Decimation of the square Ising model: threshold, jump and limits

Model and dimensions

I take spins σ = ±1 on an infinite square lattice of spacing a, with energy −J Σ σσ′ over nearest-neighbour pairs, J > 0 and zero field. The Gibbs weight depends on J and T through K = J/(k_B T), and a does not enter it. Every threshold temperature is therefore a pure number times J/k_B, and every correlation length is a times a function of K. I use the Onsager–Yang results, with critical coupling K_c = ½ ln(1 + √2) and critical temperature T_c.

Decimation with b = 2 starts from any Gibbs measure of this model, keeps the spins at (2i, 2j), in units of a, and sums over the rest. The image measure is quasilocal if its single-spin conditional probabilities can be chosen continuous, so that the influence of spins outside a growing box tends to zero. A renormalised Hamiltonian Σ Φ_X, with X running over finite sets of kept sites, is summable if the sum of max|Φ_X| over the sets containing any given site is finite. Its local fields then converge uniformly, so summability implies quasilocality.

The constrained lattice

I fix the kept spins in the alternating pattern (−1)^(i+j). The free spins are centres, with two odd coordinates, and edges, with one. Each edge has two kept neighbours, whose fields cancel, and two centre neighbours s and s′. On this decorated lattice, summing over an edge gives

2 cosh[K(s + s′)] = 2√c exp(K_eff ss′), with c = cosh(2·K) and K_eff = ½ ln c.

The centres thus form a square Ising model of spacing 2a. It orders for K_eff > K_c, that is, for

K > K* = ½ arcosh(1 + √2) = 0.7643 = 1.734 K_c.

The threshold temperature is T* = 0.577 T_c.

From order to a jump

I release the kept spin at the origin. Its odds of minus against plus are R = ⟨exp(−2·KS)⟩, where S sums its four edge neighbours and the average is taken with the origin plus. Its conditional mean is (1 − R)/(1 + R).

Averaging over one of these edges gives cosh[K(s + s′ − 2)]/cosh[K(s + s′)]. With d = cosh(4·K), this equals 1/c, c or d/c for two, one or no plus centres. Hence R = ⟨W⟩, where W is the product of four such factors round the plaquette of centres enclosing the origin. In the table, p counts broken bonds when all other centres are plus.

| Minus centres | Arrangements | W | p |
|---|---|---|---|
| none | 1 | 1/c⁴ | 0 |
| one | 4 | 1 | 4 |
| two, adjacent | 4 | d | 6 |
| two, diagonal | 2 | c⁴ | 8 |
| three | 4 | d² | 8 |
| four | 1 | d⁴/c⁴ | 8 |

Let R₊ and R₋ be the odds in the plus and minus phases of the centres. Let Pₙ be the plus-phase probability of n minus centres on the plaquette, and put A = P₀ − P₄ and B = P₁ − P₃. The centre magnetisation is m = A + B/2. Spin reversal exchanges the phases, and d = 2c² − 1, so

R₋ − R₊ = (d⁴ − 1)A/c⁴ + (d² − 1)B = 2 sinh²(4·K) [m + A tanh⁴(2·K)].

The Fortuin–Kasteleyn–Ginibre (FKG) inequality for ferromagnets gives A ≥ 0 and A + B ≥ 0. These two quantities add to 2m, so 0 ≤ A ≤ 2m. The difference of conditional means,

Δ = 2(R₋ − R₊)/[(1 + R₊)(1 + R₋)],

is therefore positive for K > K* and zero for K ≤ K*.

Next I select the phases using distant kept spins. With all kept spins plus, summing over edges leaves a ferromagnet with coupling ¼ ln(d/c²) > 0 and uniform dimensionless field ln d > 0. Its Gibbs state is unique by the Lee–Yang theorem and FKG. Restoring the alternating pattern inside a finite box preserves uniqueness and leaves every edge in a field 0 or 2·K.

For any ε > 0, a thick enough finite frame of plus kept spins round the box therefore gives R ≤ R₊ + ε, whatever lies beyond it, because exp(−2·KS) is decreasing and the fields are non-negative. A minus frame likewise gives R ≥ R₋ − ε. Both framed patterns have positive probability for every box size, so no change on a set of probability zero removes the discontinuity. FKG also confines R between its all-plus and all-minus boundary values, which tend to R₊ and R₋ as the box grows. The jump thus equals Δ.

For K > K* the image measure is not quasilocal, and no summable renormalised Hamiltonian exists. For K ≤ K* the argument gives continuity at this pattern and leaves other patterns undecided.

Weak and strong coupling

Expanding ln cosh(2·K) at small K, and using c = ½ exp(2·K)[1 + exp(−4·K)] at large K, I find

K_eff = K² − (2/3)K⁴ + O(K⁶) as K → 0,

K_eff = K − ½ ln 2 + ½ exp(−4·K) + O(exp(−8·K)) as K → ∞.

The logarithmic slope K tanh(2·K)/K_eff has limits 2 and 1. I place the crossover where it equals 3/2, at K = 0.906. The threshold K* lies on the weak-coupling side of this point.

Above the threshold temperature

For K < K*, Onsager's axial correlation length ξ of the centres obeys

2a/ξ = ln coth K_eff − 2·K_eff = 2 ln coth K − ln cosh(2·K).

At small K this becomes −2 ln K − (4/3)K² + O(K⁴). At K_c it gives ξ = 1.41 a, so the constrained lattice has a finite correlation length where the original one is critical.

Near K* I use x = u(K − K*), with u = tanh(2·K*) = √(2√2 − 2). Since sinh²(2·K) = 2c at K*, the first two K-derivatives of 2a/ξ there are −4u and 4u², and

2a/ξ = −4x + 2x² + O(x³).

A box of half-width ℓ ≫ a therefore crosses from ℓ > ξ to ℓ < ξ on cooling through

T − T* ≈ T* a/(2uK*ℓ),

to leading order in a/ℓ.

Below the threshold temperature

Yang's formula gives

m⁸ = 1 − 1/sinh⁴(2·K_eff) = 1 − [2c/(c² − 1)]⁴.

Near threshold, ln sinh(2·K_eff) = 2√2 x − √2 x² + O(x³), so

m = (8√2 x)^(1/8) [1 − (1 + 8√2)x/16 + O(x²)].

Because W is bounded near K* and 0 ≤ A ≤ 2m, the ratio Δ/m stays between two positive constants. The jump thus opens as (T* − T)^(1/8), up to bounded factors.

At large K, m = 1 − 2c⁻⁴ + O(c⁻⁶). I place the crossover between onset and saturation at m⁸ = ½, where c = 2^(1/4) + √(1 + √2) and K = 0.834.

The centre magnetisation m, plotted against K, is zero up to K* = 0.7643 and then rises with infinite slope; the jump Δ is positive exactly where m is. The leading onset form (8√2 x)^(1/8) follows Yang's formula just above K*, and the saturation form 1 − 2c⁻⁴ takes over at larger K. The two forms meet close to the crossover at K = 0.834, where m has already reached 0.917.

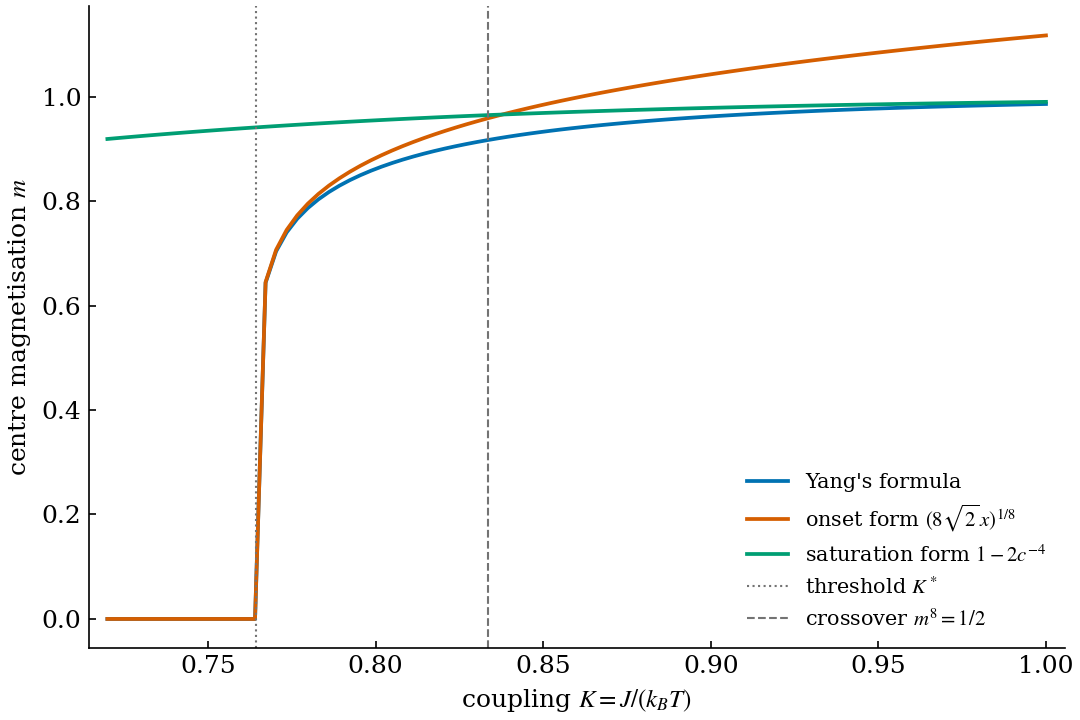

For Δ at large K I use the convergent low-temperature contour expansion, in which each broken bond costs exp(−2·K_eff) = 1/c. Each row or column containing a minus centre holds at least two broken bonds, and the tabulated p attain this bound. A further minus centre outside the plaquette adds a row or column, hence a factor c⁻² or smaller. With d = 2c² − 1, all six lines of the table contribute to R₊ at the same order:

R₊ = (1 + 4 + 8 + 2 + 16 + 16)c⁻⁴ + O(c⁻⁶) = 47c⁻⁴ + O(c⁻⁶).

In the minus phase the all-minus plaquette leads, giving R₋ = 16c⁴[1 + O(c⁻²)]. Therefore

Δ = 2 − 2R₊/(1 + R₊) − 2/(1 + R₋) = 2 − (94 + 1/8)c⁻⁴ + O(c⁻⁶).

As T → 0 the jump tends to 2, so an arbitrarily distant frame fixes the sign of the origin spin.

Numbers for a model layered magnet

I take uncoupled square Ising layers with assumed J/k_B = 50 kelvin and assumed a = 0.4 nm; all values below belong to this model.

Each layer orders at T_c = 113.5 kelvin, and its decimated measure has no summable Hamiltonian below T* = 65.4 kelvin. The saturation crossover lies at 60.0 kelvin and the crossover of K_eff at 55.2 kelvin.

The constrained correlation length grows from 0.565 nm at T_c to 4.29 nm at 70 kelvin. It reaches ℓ = 40 nm at 0.472 kelvin above T*, against 0.470 kelvin from the leading-order formula.

Below T*, m is 0.687 at 65 kelvin and 0.986 at 50 kelvin. At 30 kelvin the leading term of 2 − Δ is 0.0024.